# Accuracy of the Hessian predictor–corrector interpolant

## Premises

I work in mass-scaled coordinates $\mathbf r$: each Cartesian coordinate is multiplied by the square root of its atom's mass over a reference mass. The potential energy surface $E$ has gradient $\mathbf g$, Hessian $H$ and third-derivative tensor $C$. One *ab initio point* means $E$, $\mathbf g$ and $H$ at one geometry, taken free of numerical noise. The reaction path is the steepest-descent curve in arc length $s$,

$$\frac{d\mathbf r}{ds}=\mathbf f(\mathbf r)=-\frac{\mathbf g}{|\mathbf g|}.\tag{1}$$

I make two assumptions.

1. In a convex region containing all points used, $E$ has bounded continuous derivatives through fourth order, with operator norms $\|H\|\le\Lambda$ and $\|C\|\le M$.
2. In a tube of fixed width around the path segment considered, $|\mathbf g|\ge\gamma>0$. The statements about paths therefore concern segments that exclude the saddle point and the minima.

Two centres $\mathbf r_0$ and $\mathbf r_1$, a distance $h$ apart, carry the expansions

$$T_i=E_i+\mathbf g_i\cdot(\mathbf r-\mathbf r_i)+\tfrac12(\mathbf r-\mathbf r_i)^{\mathsf T}H_i(\mathbf r-\mathbf r_i).$$

With $d_i=|\mathbf r-\mathbf r_i|$ and a fixed exponent $n\ge2$, the interpolant is

$$S=w_0T_0+w_1T_1,\qquad w_0=\frac{d_1^n}{d_0^n+d_1^n},\qquad w_1=\frac{d_0^n}{d_0^n+d_1^n}.$$

Since $d_0+d_1\ge h$, the denominator does not vanish. The weights are non-negative, sum to one and are twice continuously differentiable. Order symbols refer to $h\to0$ with $n$ and the bounds above fixed.

## Energy and gradient errors

I write $R_i=E-T_i$. Taylor's theorem gives

$$|R_i|\le\tfrac16Md_i^3,\qquad|\nabla R_i|\le\tfrac12Md_i^2,\qquad\|\nabla\nabla R_i\|\le Md_i .$$

I consider points with $d_0,d_1\le\rho h$, where $\rho$ is fixed. Because the weights sum to one,

$$S-E=-w_0R_0-w_1R_1,\qquad|S-E|\le\tfrac16M\rho^3h^3.\tag{2}$$

To differentiate this I use $\nabla w_0=-\nabla w_1$ and define $\Delta=T_1-T_0=R_0-R_1$. The gradient error is

$$\delta\mathbf g\equiv\nabla S-\mathbf g=-w_0\nabla R_0-w_1\nabla R_1+\Delta\,\nabla w_1.\tag{3}$$

The last term needs a bound on $\nabla w_1$. With $\lambda=\ln(d_0/d_1)$ the weight is $w_1=1/(1+e^{-n\lambda})$, so

$$\nabla w_1=nw_0w_1\nabla\lambda,\qquad w_0w_1=\frac1{4\cosh^2(n\lambda/2)}.$$

Each $\nabla d_i$ is a unit vector, so $|\nabla\lambda|\le1/d_0+1/d_1=4\cosh^2(\lambda/2)/(d_0+d_1)$. Multiplying the factors, I get

$$|\nabla w_1|\le\frac n{d_0+d_1}\,\frac{\cosh^2(\lambda/2)}{\cosh^2(n\lambda/2)}\le\frac nh,$$

which extends to the centres by continuity. Both expansions approximate the same function, so $|\Delta|\le|R_0|+|R_1|\le M\rho^3h^3/3$. The weight term thus loses one power of $h$ and has the same bound in order as the other two:

$$|\delta\mathbf g|\le\left(\frac{\rho^2}2+\frac{n\rho^3}3\right)Mh^2.\tag{4}$$

For a given direction of $\mathbf r_1-\mathbf r_0$, the weights are functions of $(\mathbf r-\mathbf r_0)/h$, so their second derivatives are $O(h^{-2})$. Differentiating (3) produces terms of the types $w_i\nabla\nabla R_i$, $\nabla w_1\nabla\Delta$ and $\Delta\nabla\nabla w_1$. Each is $O(h)$, and hence

$$\|\nabla\nabla S-H\|=O(h).\tag{5}$$

## What is matched at the centres

Here I hold $h$ fixed and let $d_0\to0$. Then $w_1=(d_0/h)^n[1+O(d_0/h)]$, and

$$S-T_0=w_1\Delta=\Delta(\mathbf r_0)\left(\frac{d_0}h\right)^n+O(d_0^{n+1}).$$

For every $n\ge2$ this difference has no constant or linear term, so $S$ reproduces $E_0$ and $\mathbf g_0$. For $n>2$ it has no quadratic term either, and $S$ also reproduces $H_0$. For $n=2$, using $\nabla\nabla d_0^2=2\cdot\mathbb 1$ with $\mathbb 1$ the unit matrix, I find

$$\nabla\nabla S(\mathbf r_0)=H_0+\frac{2\Delta(\mathbf r_0)}{h^2}\,\mathbb 1.$$

Since $\Delta(\mathbf r_0)=-R_1(\mathbf r_0)$, all eigenvalues are shifted by the same amount, of magnitude at most $Mh/3$. Exchanging the labels gives the same statements at $\mathbf r_1$.

## The error of one step

A step of arc length $\ell$ starts at a point $\mathbf z$, with a stored expansion $T_0$ whose centre satisfies $|\mathbf z-\mathbf r_0|\le\ell/4$. The first step has $\mathbf z=\mathbf r_0$.

1. The predictor follows the descent path of $T_0$ from $\mathbf z$ for a length $\ell$. Its end point is $\mathbf r_1$.
2. One ab initio point at $\mathbf r_1$ supplies $T_1$, and with it $S$.
3. The corrector follows the descent path of $S$ from $\mathbf z$ for a length $\ell$, ending at $\mathbf z'$. The next step starts there, with $T_1$ as its stored expansion.

I take the corrector to be integrated in substeps and extrapolated to zero substep length, so that it solves the descent equation on $S$. The substeps evaluate a known formula and cost no ab initio point.

All these curves stay in the ball of radius $\ell$ about $\mathbf z$. Suppose that an approximate surface has a gradient error of at most $\varepsilon<\gamma$ in this ball. For nonzero vectors the triangle inequality gives

$$\left|\frac{\mathbf p}{|\mathbf p|}-\frac{\mathbf q}{|\mathbf q|}\right|\le\frac{2|\mathbf p-\mathbf q|}{|\mathbf p|},$$

so the direction field errs by at most $2\varepsilon/\gamma$. The Jacobian of $\mathbf f$ is $-(\mathbb 1-\mathbf f\mathbf f^{\mathsf T})H/|\mathbf g|$, of norm at most $\Lambda/\gamma$. The separation $\mathbf e(s)$ of the approximate path from the true path through $\mathbf z$ therefore obeys

$$|\mathbf e(s)|\le\int_0^s\left(\frac{2\varepsilon}\gamma+\frac\Lambda\gamma|\mathbf e(s')|\right)ds'.$$

Grönwall's inequality turns this into

$$|\mathbf e(\ell)|\le\frac{2\varepsilon}\Lambda\left(e^{\Lambda\ell/\gamma}-1\right)=\frac{2\varepsilon\ell}\gamma\,[1+O(\ell)].\tag{6}$$

For the predictor, $d_0\le5\ell/4$ in the ball, so $\varepsilon=O(\ell^2)$ and $\mathbf r_1$ lies within $O(\ell^3)$ of the true end point. The true path has curvature at most $\Lambda/\gamma$, so its chord is $\ell+O(\ell^3)$. For small $\ell$ it follows that $\ell/2\le h\le5\ell/4$.

For the corrector, $d_0,d_1\le2\ell\le4h$ in the ball, so (4) applies with $\rho=4$. Again $\varepsilon=O(\ell^2)$, and (6) gives an error $O(\ell^3)$.

Both end points are within $O(\ell^3)$ of the same point, so $|\mathbf z'-\mathbf r_1|=O(\ell^3)$. For small $\ell$ this is below $\ell/4$, and the starting condition passes to the next step. By induction, no ab initio point is needed at any corrected geometry, and $h=\ell+O(\ell^3)$ in every step. **One ab initio point per step gives a local path error $O(h^3)$.**

If $A\ell^3$ bounds the local error, the deviation after $k$ steps obeys $D_{k+1}\le e^{\Lambda\ell/\gamma}D_k+A\ell^3$ with $D_0=0$. Summing the geometric series gives

$$D_k\le A\ell^3\,\frac{e^{\Lambda k\ell/\gamma}-1}{e^{\Lambda\ell/\gamma}-1},$$

which is $O(h^2)$ at fixed total length $k\ell$.

## The leading coefficient

I now evaluate (3) on the chord $\mathbf r=\mathbf r_0+th\mathbf u$, where $\mathbf u=(\mathbf r_1-\mathbf r_0)/h$ and $0\le t\le1$. Let $\mathbf b=C[\mathbf u,\mathbf u,\cdot\,]$ be the third-derivative tensor at $\mathbf r_0$ contracted twice with $\mathbf u$. To leading order,

$$\nabla R_0=\tfrac12h^2t^2\,\mathbf b,\qquad\nabla R_1=\tfrac12h^2(1-t)^2\,\mathbf b,\qquad\Delta=\tfrac16h^3(\mathbf b\cdot\mathbf u)\left[t^3+(1-t)^3\right].$$

On the chord both $\nabla d_i$ are parallel to $\pm\mathbf u$, so $\nabla w_1=(\mathbf u/h)\,dw_1/dt$. With $\varphi_n(t)=w_0t^2+w_1(1-t)^2$, equation (3) becomes

$$\delta\mathbf g=-\frac{h^2}2\varphi_n\,\mathbf b+\frac{h^2}6(\mathbf b\cdot\mathbf u)\left[t^3+(1-t)^3\right]\frac{dw_1}{dt}\,\mathbf u+O(h^3).\tag{7}$$

The corrector path stays within $O(h^2)$ of the chord. By (5), equation (7) therefore holds on that path too, with $t=s/h$.

Linearising (1) gives the direction error $-P\,\delta\mathbf g/|\mathbf g_0|+O(h^3)$, where $P=\mathbb 1-\mathbf u\mathbf u^{\mathsf T}$. Here I used $\mathbf f=\mathbf u+O(h)$ and $|\mathbf g|=|\mathbf g_0|+O(h)$ along the step. The projector removes the second term of (7), so the weight gradient does not deflect the path at this order. The feedback of $\mathbf e$ through the Jacobian of $\mathbf f$ is $O(h^3)$ and integrates to $O(h^4)$. Integrating over $s$, I obtain

$$\boxed{\;\mathbf e=I_n\,\frac{P\mathbf b}{2|\mathbf g_0|}\,h^3+O(h^4),\qquad I_n=\int_0^1\varphi_n\,dt.\;}\tag{8}$$

For $n=2$ I substitute $v=2t-1$:

$$\varphi_2=\frac{2t^2(1-t)^2}{t^2+(1-t)^2}=\frac14\left(v^2-3+\frac4{1+v^2}\right),\qquad I_2=\frac\pi4-\frac23.$$

The predictor is the case $w_0=1$, $w_1=0$, for which the integral is $\int_0^1t^2dt=1/3$. The corrector thus keeps the predictor's order and, for $n=2$, multiplies its leading error by $3I_2=3\pi/4-2$, which is 0.356.

As a weighted mean, $\varphi_n$ is at least the smaller of $t^2$ and $(1-t)^2$. Hence $I_n\ge2\int_0^{1/2}t^2dt=1/12$, and no choice of $n$ removes the $h^3$ term where $P\mathbf b\ne0$.

The plot below shows $\varphi_n$ along the chord for $n=2$ and $n=4$, with the predictor's $t^2$ and the lower bound $\min[t^2,(1-t)^2]$; the area under $\varphi_n$ is the factor $I_n$ in (8). The corrector gains in the second half of the step, where the predictor's gradient error keeps growing while $\varphi_n$ returns to zero at $\mathbf r_1$. The choice $n=2$ already lowers the area from $1/3$ to 0.119, and a larger $n$ can only bring it closer to $1/12$.

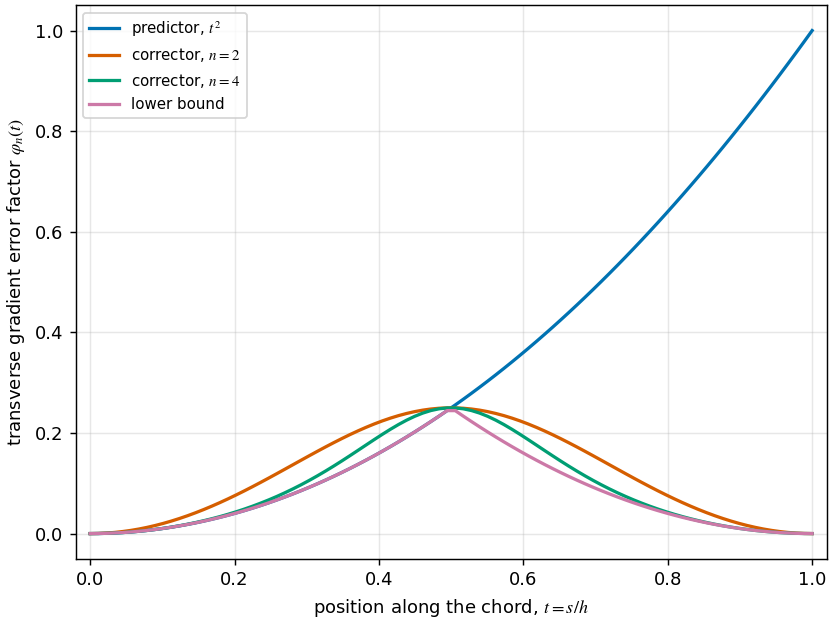

## Illustration: double proton transfer in the formic acid dimer

I model the concerted transfer with two coordinates: $x$ moves both protons together and $y$ stretches the dimer. Lengths are in units of an assumed $a$ = 0.5 Å, for a reference mass of 1 amu. Energies are in units of the barrier height, which cancels from (1). The assumed surface is

$$E=U+\frac{U'Y'}{1+Y'^2}\,(y-Y)+\frac K2(y-Y)^2,\qquad U=(1-x^2)^2,\qquad Y=cx^2,$$

with assumed parameters $c$ = 1 and $K$ = 2. All numbers below belong to this model.

The origin is a saddle point with Hessian $\mathrm{diag}(-4,K)$, and the two tautomers are the minima at $(\pm1,c)$. On the parabola $y=Y(x)$ the gradient is $U'\,(1,Y')/(1+Y'^2)$, which is tangent to it. This parabola is therefore the reaction path.

I start on it at $x$ = 0.5, with $\mathbf z=\mathbf r_0$. As $h\to0$, $\mathbf u$ tends to the tangent, and the unit normal is $\boldsymbol\nu=(-Y',1)/\sqrt{1+Y'^2}$. Differentiation gives $|\mathbf g_0|$ = 1.06 and $\boldsymbol\nu\cdot\mathbf b$ = −1.77, which fix the coefficient in (8).

With $d\tau=ds/|\nabla T_0|$ the predictor equation is linear, and its solution is

$$\mathbf r(\tau)=\mathbf r_0+H_0^{-1}\left(e^{-H_0\tau}-\mathbb 1\right)\mathbf g_0.$$

I stop it at distance $h$ from $\mathbf r_0$. I run the $n=2$ corrector to the same $x$, integrating $dy/dx=\partial_yS/\partial_xS$ with four fourth-order Runge–Kutta substeps in place of the zero-substep limit. Both arc lengths are $h+O(h^3)$. I measure each miss by $\eta=(y-Y)/\sqrt{1+Y'^2}$ at the end point, which is the signed distance from the path to first order in $\eta$.

| $h$ | Predictor $\eta/h^3$ | Corrector $\eta/h^3$ | Corrector/predictor |
|---|---|---|---|
| 0.08 | −0.254 | −0.0677 | 0.266 |
| 0.04 | −0.266 | −0.0817 | 0.307 |
| 0.02 | −0.272 | −0.0899 | 0.331 |
| Quadratic extrapolation to $h=0$ | −0.278 | −0.0988 | 0.356 |
| Equation (8) | −0.278 | −0.0989 | 0.356 |

The extrapolated values of $\eta/h^3$ agree with (8) to within 2 percent. For the longest step, 0.0400 Å, the one ab initio point at $\mathbf r_1$ lowers the miss from 6.51 × 10⁻⁵ Å to 1.73 × 10⁻⁵ Å.